# Two sheets that absorb one percent

A very thin conducting sheet hangs in vacuum, with light falling on it at right angles. Its response is described by $s = 4\pi\sigma/c$, where $\sigma$ is the sheet conductivity in Gaussian units; Re $s$ is the part that dissipates energy. The curves follow from Maxwell's equations, with the sheet treated as a surface current. Behind the sheet the light has the same intensity as at the sheet, so $|u|^2$ is also the transmitted fraction.

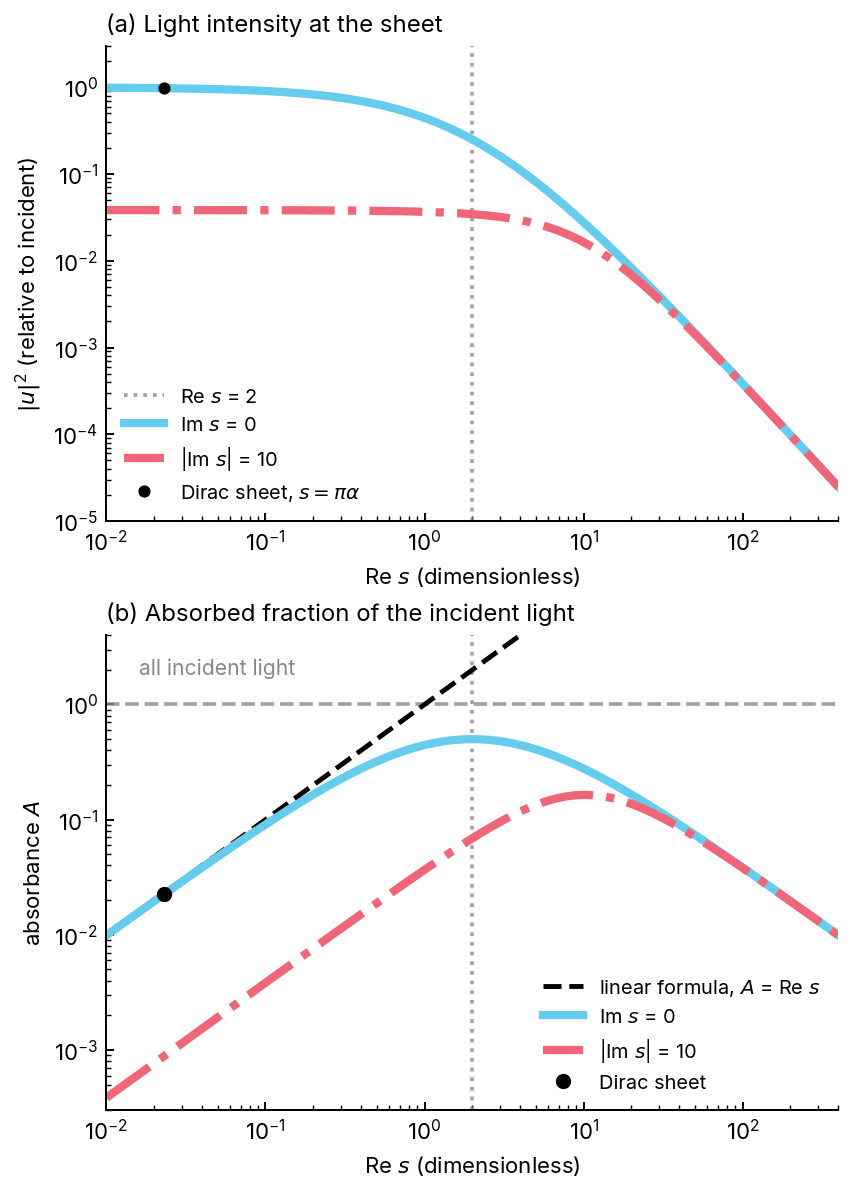

**Leila:** Look at the two ends of the blue curve in panel (b). Both sheets absorb about one percent, so both are nearly transparent.

**Tomasi:** I say the right-hand one is a mirror.

**Leila:** The absorbance is the same. What tells them apart?

**Tomasi:** Panel (a), directly above. Read the blue curve at its two ends.

**Leila:** On the left almost everything gets through. On the right... all right, about 99 percent must be reflected. But why does such a good conductor absorb so little?

**Tomasi:** Its current radiates a field that nearly cancels the incident one at the sheet. The absorbed fraction is

$$A = \mathrm{Re}\,s\;|u|^2,$$

conductivity times the intensity that is left to drive it. Go from Re $s$ = 40 to 400 and compare the drops in the two panels.

**Leila:** Nearly two decades in (a), nearly one in (b). The tenfold conductivity wins back one decade.

**Tomasi:** So the slope in (b) is always the slope in (a) plus one. Now use that on the salmon curve, where $|\mathrm{Im}\,s| = 10$. I double Re $s$ and keep Im $s$ fixed, first starting from 0.1, then from 100. What happens to the absorption?

**Leila:** At 0.1 the salmon curve in (a) is flat, so the absorption doubles, even though that sheet already reflects most of the light. At 100 the slope in (a) is close to −2, so the absorption roughly halves.